# Relativistic reduced matrix element of $C^k$

## Statement and conventions

Let $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$ and $[j]=2j+1$. For states with quantum numbers $\kappa_a$ and $\kappa_b$,

$$
\langle\kappa_a\|C^k\|\kappa_b\rangle=(-1)^{j_a+1/2}\sqrt{[j_a][j_b]}\;T,\qquad
T=\begin{pmatrix}j_a&j_b&k\\-\tfrac12&\tfrac12&0\end{pmatrix},
$$

if $l_a+k+l_b$ is even, and the element is zero if that sum is odd.

The conventions are as follows.

- **Phases.** Spherical harmonics and Clebsch–Gordan coefficients have Condon–Shortley phases.
- **Quantum number $\kappa$.** $\kappa=-(l+1)$ for $j=l+\tfrac12$, and $\kappa=l$ for $j=l-\tfrac12$.
- **Spinor harmonics.** The coupling order is $l$, then spin:

$$
\Omega_{\kappa m}=\sum_\sigma\langle l\,m{-}\sigma\,\tfrac12\sigma|jm\rangle\,Y_{l,m-\sigma}\,\chi_\sigma .
$$

- **Wigner–Eckart theorem.**

$$
\langle\kappa_am_a|C^k_q|\kappa_bm_b\rangle=(-1)^{j_a-m_a}\begin{pmatrix}j_a&k&j_b\\-m_a&q&m_b\end{pmatrix}\langle\kappa_a\|C^k\|\kappa_b\rangle .
$$

- **3j symbols.** A cyclic move of columns leaves a 3j symbol unchanged. An exchange of two columns gives $(-1)^J$, with $J$ the sum of the upper row. Reversal of the whole lower row also gives $(-1)^J$.

Both routes use the coupling coefficients with zero orbital projection. From the standard table for coupling to spin $\tfrac12$,

$$
\langle l0\,\tfrac12\nu|j\nu\rangle=g_\nu\sqrt{\frac{[j]}{2[l]}},\qquad g_{-1/2}=1,\quad g_{1/2}=s,\quad s=(-1)^{j-l-1/2}. \tag{1}
$$

Thus $s=+1$ for $\kappa<0$ and $s=-1$ for $\kappa>0$.

## Route A: recoupling

The tool is the identity that defines a 6j symbol through a sum over projections:

$$
\begin{aligned}
&\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}\begin{Bmatrix}j_1&j_2&j_3\\n_1&n_2&n_3\end{Bmatrix}
=\sum_{\mu_1\mu_2\mu_3}(-1)^{n_1+n_2+n_3+\mu_1+\mu_2+\mu_3}\\
&\times\begin{pmatrix}j_1&n_2&n_3\\m_1&\mu_2&-\mu_3\end{pmatrix}
\begin{pmatrix}n_1&j_2&n_3\\-\mu_1&m_2&\mu_3\end{pmatrix}
\begin{pmatrix}n_1&n_2&j_3\\\mu_1&-\mu_2&m_3\end{pmatrix}.
\end{aligned}\tag{2}
$$

**Step A1: orbital element.** The integral of three spherical harmonics gives

$$
\langle l_a\mu_a|C^k_q|l_b\mu_b\rangle=(-1)^{\mu_a}\sqrt{[l_a][l_b]}
\begin{pmatrix}l_a&k&l_b\\-\mu_a&q&\mu_b\end{pmatrix}\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}.
$$

Comparison with the Wigner–Eckart theorem for orbital states gives the orbital reduced element

$$
\rho=(-1)^{l_a}\sqrt{[l_a][l_b]}\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}.
$$

Reversal of the lower row multiplies the last symbol by $(-1)^{l_a+k+l_b}$ and leaves its entries unchanged. The symbol therefore vanishes for an odd sum. This is the selection rule. From here on the sum is even.

**Step A2: coupling to spin.** Write each coupling coefficient as

$$
\langle l\mu\,\tfrac12\sigma|jm\rangle=(-1)^{l-1/2+m}\sqrt{[j]}\begin{pmatrix}l&\tfrac12&j\\\mu&\sigma&-m\end{pmatrix}.
$$

$C^k$ does not act on spin, so both states carry the same $\sigma$. The total phase has the exponent

$$
(l_a-\tfrac12+m_a)+(l_b-\tfrac12+m_b)+(l_a-\mu_a)=2l_a+l_b+\mu_b+2\sigma-1 .
$$

Here $2l_a$ and $2\sigma-1$ are even. Hence the full matrix element is

$$
\sqrt{[j_a][j_b]}\,\rho\sum(-1)^{l_b+\mu_b}
\begin{pmatrix}l_a&\tfrac12&j_a\\\mu_a&\sigma&-m_a\end{pmatrix}
\begin{pmatrix}l_b&\tfrac12&j_b\\\mu_b&\sigma&-m_b\end{pmatrix}
\begin{pmatrix}l_a&k&l_b\\-\mu_a&q&\mu_b\end{pmatrix}.
$$

Move the first and third symbols cyclically. In the second, exchange the last two columns and reverse the lower row; the two signs cancel. The product becomes

$$
\begin{pmatrix}j_a&l_a&\tfrac12\\-m_a&\mu_a&\sigma\end{pmatrix}
\begin{pmatrix}l_b&j_b&\tfrac12\\-\mu_b&m_b&-\sigma\end{pmatrix}
\begin{pmatrix}l_b&l_a&k\\\mu_b&-\mu_a&q\end{pmatrix}.
$$

This is the product in (2) with $(j_1,j_2,j_3)=(j_a,j_b,k)$, $(n_1,n_2,n_3)=(l_b,l_a,\tfrac12)$ and $(\mu_1,\mu_2,\mu_3)=(\mu_b,\mu_a,-\sigma)$. The phase present, divided by the phase in (2), is

$$
(-1)^{l_a+1/2+\mu_a-\sigma}=(-1)^{l_a+1/2+m_a-2\sigma}=(-1)^{l_a+m_a-1/2}.
$$

It does not depend on the summation indices, so (2) performs the sum. Exchange the last two columns of the resulting 3j symbol, which gives $(-1)^{j_a+j_b+k}$, and divide by the Wigner–Eckart factor. Since $2m_a$ is odd,

$$
\langle\kappa_a\|C^k\|\kappa_b\rangle=(-1)^{l_a+j_b+k+1/2}\sqrt{[j_a][j_b]}\;\rho
\begin{Bmatrix}j_a&j_b&k\\l_b&l_a&\tfrac12\end{Bmatrix}. \tag{3}
$$

**Step A3: removing the 6j symbol.** Insert $\rho$. The symmetries of the 6j symbol permit the form

$$
\langle\kappa_a\|C^k\|\kappa_b\rangle=(-1)^{j_b+k+1/2}\sqrt{[j_a][j_b][l_a][l_b]}\;X,
$$

$$
X=\begin{pmatrix}l_a&l_b&k\\0&0&0\end{pmatrix}\begin{Bmatrix}l_a&l_b&k\\j_b&j_a&\tfrac12\end{Bmatrix}.
$$

Apply (2) again, now from left to right. The projection rules force $\mu_1=\mu_2=\mu_3=\nu$ with $\nu=\pm\tfrac12$:

$$
X=\sum_\nu(-1)^{j_a+j_b+1/2+3\nu}
\begin{pmatrix}l_a&j_a&\tfrac12\\0&\nu&-\nu\end{pmatrix}
\begin{pmatrix}j_b&l_b&\tfrac12\\-\nu&0&\nu\end{pmatrix}
\begin{pmatrix}j_b&j_a&k\\\nu&-\nu&0\end{pmatrix}.
$$

Reversing $\nu$ changes the three symbols together by $-(-1)^{l_a+l_b+k}$, because $2j_a+2j_b$ is even. It changes the explicit phase by $-1$. For an even sum the two terms are equal, so take twice the term $\nu=-\tfrac12$.

In that term, one exchange and one reversal turn the first symbol into the form below, and a cyclic move does so for the second. By (1),

$$
\begin{pmatrix}l&\tfrac12&j\\0&-\tfrac12&\tfrac12\end{pmatrix}=\frac{(-1)^{l-1}}{\sqrt{2[l]}} .
$$

The third symbol equals $T$, again by one exchange and one reversal. Therefore

$$
X=-(-1)^{j_a+j_b+l_a+l_b}\frac{T}{\sqrt{[l_a][l_b]}} . \tag{4}
$$

The phase of the reduced element is now

$$
(-1)^{j_b+k+1/2}\,(-1)^{1+j_a+j_b+l_a+l_b}=(-1)^{2j_b+j_a+3/2}=(-1)^{j_a+1/2},
$$

where $l_a+l_b+k$ is even and $2j_b$ is odd. The square roots of $[l_a][l_b]$ cancel, and the stated result follows.

## Route B: helicity

Here the spin is referred to the radial direction. Let $R$ be the rotation with Euler angles $(\phi,\theta,0)$, which takes $\hat z$ to $\hat r$, and let

$$
D^j_{mm'}=\langle jm|e^{-i\phi J_z}e^{-i\theta J_y}|jm'\rangle .
$$

The helicity spinors are $\chi_\nu(\hat r)=\sum_\sigma D^{1/2}_{\sigma\nu}\chi_\sigma$. They are orthonormal at each $\hat r$ and obey $\boldsymbol\sigma\cdot\hat r\,\chi_\nu(\hat r)=2\nu\,\chi_\nu(\hat r)$.

**Step B1: spinor harmonics in the helicity basis.** A rotated spinor harmonic is a combination of those with the same $j$. Evaluated at $\hat r=R\hat z$, this statement reads

$$
D^{1/2}(R)\,\Omega_{\kappa m'}(\hat z)=\sum_mD^j_{mm'}\,\Omega_{\kappa m}(\hat r).
$$

Unitarity of $D^j$ inverts it:

$$
\Omega_{\kappa m}(\hat r)=\sum_{m'}D^{j*}_{mm'}\,D^{1/2}(R)\,\Omega_{\kappa m'}(\hat z).
$$

At the pole $Y_{l\mu}(\hat z)=\delta_{\mu0}\sqrt{[l]/4\pi}$. Hence $m'=\nu=\pm\tfrac12$, and (1) gives

$$
\Omega_{\kappa m}(\hat r)=\sqrt{\frac{[j]}{8\pi}}\sum_{\nu=\pm1/2}g_\nu\,D^{j*}_{m\nu}\,\chi_\nu(\hat r). \tag{5}
$$

The orbital number $l$ remains in the sign $s$ alone. Reversing $\kappa$ reverses $s$, so (5) also gives $\boldsymbol\sigma\cdot\hat r\,\Omega_{\kappa m}=-\Omega_{-\kappa m}$.

**Step B2: the angular integral.** $C^k_q=D^{k*}_{q0}$ multiplies both helicity components by the same function. It is therefore diagonal in $\nu$:

$$
\langle\kappa_am_a|C^k_q|\kappa_bm_b\rangle=\frac{\sqrt{[j_a][j_b]}}{8\pi}\sum_\nu g^a_\nu g^b_\nu\int d\Omega\;D^{j_a}_{m_a\nu}D^{k*}_{q0}D^{j_b*}_{m_b\nu}.
$$

Use $D^{j_a}_{m_a\nu}=(-1)^{m_a-\nu}D^{j_a*}_{-m_a,-\nu}$. The right-hand indices then add to zero, so the integrand does not depend on a third Euler angle. The integral of three rotation functions over the sphere is

$$
4\pi(-1)^{m_a-\nu}\begin{pmatrix}j_a&k&j_b\\-m_a&q&m_b\end{pmatrix}\begin{pmatrix}j_a&k&j_b\\-\nu&0&\nu\end{pmatrix}.
$$

Since $(-1)^{m_a-\nu}=(-1)^{j_a-m_a}(-1)^{j_a-\nu}$, the Wigner–Eckart factor separates:

$$
\langle\kappa_a\|C^k\|\kappa_b\rangle=\frac{\sqrt{[j_a][j_b]}}2\sum_\nu g^a_\nu g^b_\nu(-1)^{j_a-\nu}\begin{pmatrix}j_a&k&j_b\\-\nu&0&\nu\end{pmatrix}. \tag{6}
$$

**Step B3: adding the two helicities.** For $\nu=-\tfrac12$ both factors $g$ equal 1. One exchange and one reversal turn the 3j symbol into $T$, so the term is $(-1)^{j_a+1/2}T$.

For $\nu=+\tfrac12$ one exchange gives $(-1)^{j_a+j_b+k}T$, and

$$
s_as_b=(-1)^{j_a+j_b-l_a-l_b-1}.
$$

The product of all phases is $(-1)^{j_a+1/2}(-1)^{l_a+l_b+k}$. Hence

$$
\langle\kappa_a\|C^k\|\kappa_b\rangle=(-1)^{j_a+1/2}\sqrt{[j_a][j_b]}\;T\;\frac{1+(-1)^{l_a+k+l_b}}2 .
$$

The last factor is 1 for an even sum and 0 for an odd one. The selection rule is the interference of the two helicities.

## What each route assumes

| | Route A | Route B |
|---|---|---|
| Operator | acts on orbital coordinates, identity on spin | multiplies by a function of $\hat r$, identity on spin |
| Main theorem | 6j identity (2) | rotational covariance of $\Omega_{\kappa m}$ |
| Integral | three spherical harmonics | three rotation functions |
| Origin of the parity rule | 3j symbol with zero lower row | sum over two helicities |

Both routes assume the Wigner–Eckart theorem, the stated phases, the coupling order $l$ then spin, and table (1). Neither assumes a radial equation or a potential. Route A needs no helicity states, and Route B needs no 6j symbol.

## Large and small components

Write a Dirac orbital in a central field as

$$
\Phi_{\kappa m}=\frac1r\begin{pmatrix}u(r)\,\Omega_{\kappa m}\\ i\,v(r)\,\Omega_{-\kappa m}\end{pmatrix},\qquad\int_0^\infty(u^2+v^2)\,dr=1,
$$

with real $u$ and $v$. The small component has orbital number $\bar l=2j-l$. Therefore

$$
\bar l_a+\bar l_b=2(j_a+j_b)-(l_a+l_b).
$$

Since $j_a+j_b$ is an integer, $\bar l_a+\bar l_b$ has the parity of $l_a+l_b$. The rest of the result depends on $j_a$, $j_b$ and $k$. Hence

$$
\langle-\kappa_a\|C^k\|-\kappa_b\rangle=\langle\kappa_a\|C^k\|\kappa_b\rangle,
$$

and for a radial function $f(r)$

$$
\langle a\|f\,C^k\|b\rangle=\langle\kappa_a\|C^k\|\kappa_b\rangle\int_0^\infty(u_au_b+v_av_b)\,f\,dr .
$$

**Direct check.** Take $k=2$, $q=0$ and $m=\tfrac12$. The spinors for $p_{3/2}$ and $p_{1/2}$ are

$$
\begin{pmatrix}\sqrt{2/3}\,Y_{10}\\\sqrt{1/3}\,Y_{11}\end{pmatrix},\qquad
\begin{pmatrix}-\sqrt{1/3}\,Y_{10}\\\sqrt{2/3}\,Y_{11}\end{pmatrix}.
$$

With $\langle Y_{10}|C^2_0|Y_{10}\rangle=2/5$ and $\langle Y_{11}|C^2_0|Y_{11}\rangle=-1/5$, their matrix element is

$$
\frac{\sqrt2}3\left(-\frac25-\frac15\right)=-\frac{\sqrt2}5 .
$$

Reversing both $\kappa$ gives $d_{3/2}$ and $s_{1/2}$. The upper component of $d_{3/2}$ is $-\sqrt{2/5}\,Y_{20}$, and $\langle Y_{20}|C^2_0|Y_{00}\rangle=1/\sqrt5$. The matrix element is again $-\sqrt2/5$.

## Quadrupole constant of a $p_{3/2}$ level

The model represents an aluminium atom in the vapour of a metal deposition source. It has one $3p_{3/2}$ electron outside a spherical core. The nucleus is a point quadrupole with spin $I\ge1$. Core polarisation and mixing with other levels are left out of the model.

For a proton at $\mathbf r_p$ and an electron at $\mathbf r$ with $r>r_p$, the quadrupole term of the Coulomb energy is

$$
-\frac{e^2}{4\pi\varepsilon_0}\frac{r_p^2}{r^3}\sum_q(-1)^qC^2_q(\hat r)\,C^2_{-q}(\hat r_p).
$$

Define $Q=\langle II|\sum_p(3z_p^2-r_p^2)|II\rangle$, so that $\langle II|\sum_pr_p^2C^2_0(\hat r_p)|II\rangle=Q/2$. The state with total angular momentum $I+j$ and maximal projection is the product $|II\rangle|jj\rangle$. In it the terms with $q\ne0$ have zero expectation value.

By convention $B$ is four times the first-order quadrupole energy of this state:

$$
B=-\frac{2e^2Q}{4\pi\varepsilon_0}\,\langle jj|C^2_0|jj\rangle\,\mathcal R,\qquad\mathcal R=\int_0^\infty\frac{u^2+v^2}{r^3}\,dr .
$$

For $j=\tfrac32$ the general result gives

$$
\langle p_{3/2}\|C^2\|p_{3/2}\rangle=4\begin{pmatrix}\tfrac32&\tfrac32&2\\-\tfrac12&\tfrac12&0\end{pmatrix}=-\frac2{\sqrt5}.
$$

The Wigner–Eckart factor for $m=\tfrac32$ is $1/(2\sqrt5)$. Therefore

$$
\langle jj|C^2_0|jj\rangle=-\frac15,\qquad B=\frac25\,\frac{e^2Q\,\mathcal R}{4\pi\varepsilon_0}.
$$

The positive sign for $Q>0$ comes from the negative electron charge and the negative angular factor.

Why is the angular factor negative? For the $p_{3/2}$ state with $m=\tfrac32$, the plot shows the angular density per unit $\cos\theta$, integrated over $\phi$, together with $C^2_0$ and the product of the two, whose integral is $\langle jj|C^2_0|jj\rangle$. The density is largest at the equator, where $C^2_0$ is negative, and vanishes at the poles, where $C^2_0$ is positive, so the negative area under the product outweighs the positive area.

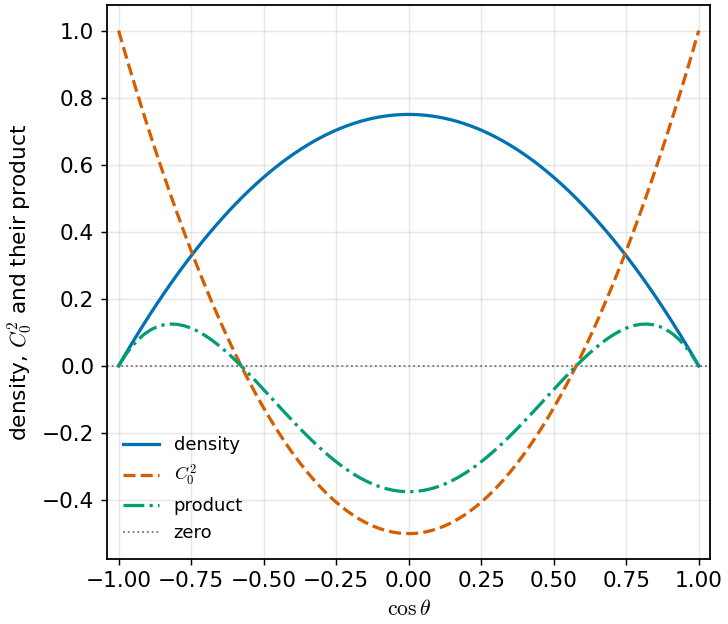

Take an assumed moment $Q$ = 1.5 × 10⁻²⁹ m². Let the large component contribute an assumed 1.4 and the small component an assumed 0.01 to $\mathcal R$, both in units of $a_0^{-3}$. Then

- $B$ = 8.22 × 10⁻⁸ eV,
- $B/h$ = 1.99 × 10⁷ s⁻¹,
- the share of the small component in $B$ is 0.71 percent.

The same angular factor multiplies both contributions, so this share equals the small component's share of $\mathcal R$. These values belong to the model with its assumed parameters.